Reversibility in the constant-current potential-time curve for copper on copper

The curve I am questioning is

E(t) = Eeq + (RT/nF) ln(1 − √(t/τ)), τ = πD[nFc/(2j)]².

Here j > 0 is the magnitude of the deposition current density, c the bulk Cu²⁺ concentration, n = 2, and Eeq the equilibrium potential at c. Deposition moves E negative.

My premises are a flat electrode, a still and semi-infinite bath, no migration of Cu²⁺, constant activity coefficients, unit metal activity, no ohmic drop in E and no double-layer charging.

Where reversibility enters

With a fixed flux j/(nF) at z = 0, Fick's second law gives

C(z,t) = c − [j/(nFD)]·[2√(Dt/π) exp(−z²/(4Dt)) − z erfc(z/(2√(Dt)))].

At the surface, u = C(0,t)/c = 1 − √(t/τ). No electrode kinetics went into this, so τ does not depend on them. Reversibility enters in the next step, when I set E − Eeq = (RT/nF) ln u.

Dropping it

I replace the Nernst equation by a rate law with exchange current density j₀ (at bulk concentration c) and transfer coefficient α, 0 < α < 1:

j = j₀[u exp(−αh) − exp((1−α)h)], h = nF(E − Eeq)/(RT).

I split h = ln u + x, so that x is the departure from Nernst. Both terms then share a factor:

j/j₀ = u^(1−α) [exp(−αx) − exp((1−α)x)].

For small x the bracket is −x, hence x = −(j/j₀) u^(−(1−α)). The corrected curve is

E(t) = Eeq + (RT/nF)[ln u − (j/j₀) u^(−(1−α))],

to first order in j/j₀ at fixed u > 0.

Size in the copper bath

The bath holds 100 mol/m³ CuSO₄ and 1000 mol/m³ H₂SO₄, and I plate at j = 2 mA/cm². For the model I assume T = 298 K, D = 6 × 10⁻⁶ cm²/s, j₀ = 10 mA/cm² and α = 0.25. Then τ = 439 s and RT/nF = 12.8 mV. Shifts of E in mV, where "full" is the kinetic part from the unexpanded rate law:

t → 0: Nernst 0; first correction -2.57; full -2.70
t = τ/4: Nernst -8.90; first correction -4.32; full -4.71
t = 9τ/16: Nernst -17.80; first correction -7.26; full -8.40

At τ/4 the first correction is 49 % of the Nernst shift. It falls short of the full kinetic part by 8.2 % there and by 14 % at 9τ/16.

Replacing the Nernst equation by the rate law moves the whole curve to more negative E, plotted here against √(t/τ) for j = 2 mA/cm², j₀ = 10 mA/cm², α = 0.25 and T = 298 K. The departure from the Nernst curve is already present at t = 0 and grows with time. The first correction follows the full rate law closely at first, then falls increasingly short of it.

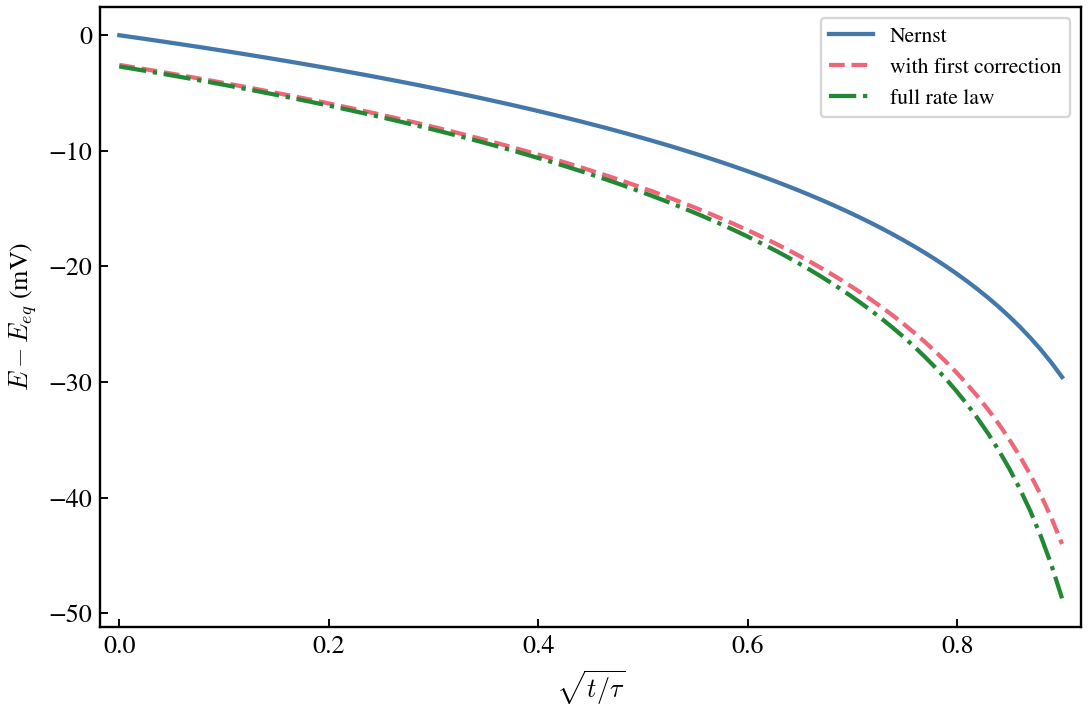

What this does to a fit

The correction is not a constant offset. Expanding in √(t/τ) at early times,

E − Eeq ≈ −(RT/nF){j/j₀ + [1 + (1−α)j/j₀] √(t/τ)}.

The intercept against √t gives j₀. The slope is steeper than the reversible one by the factor 1 + (1−α)j/j₀, here 1.15. If I subtract the intercept and still read the slope with the reversible formula, I get D/[1 + (1−α)j/j₀]², which in this model is 24 % too low.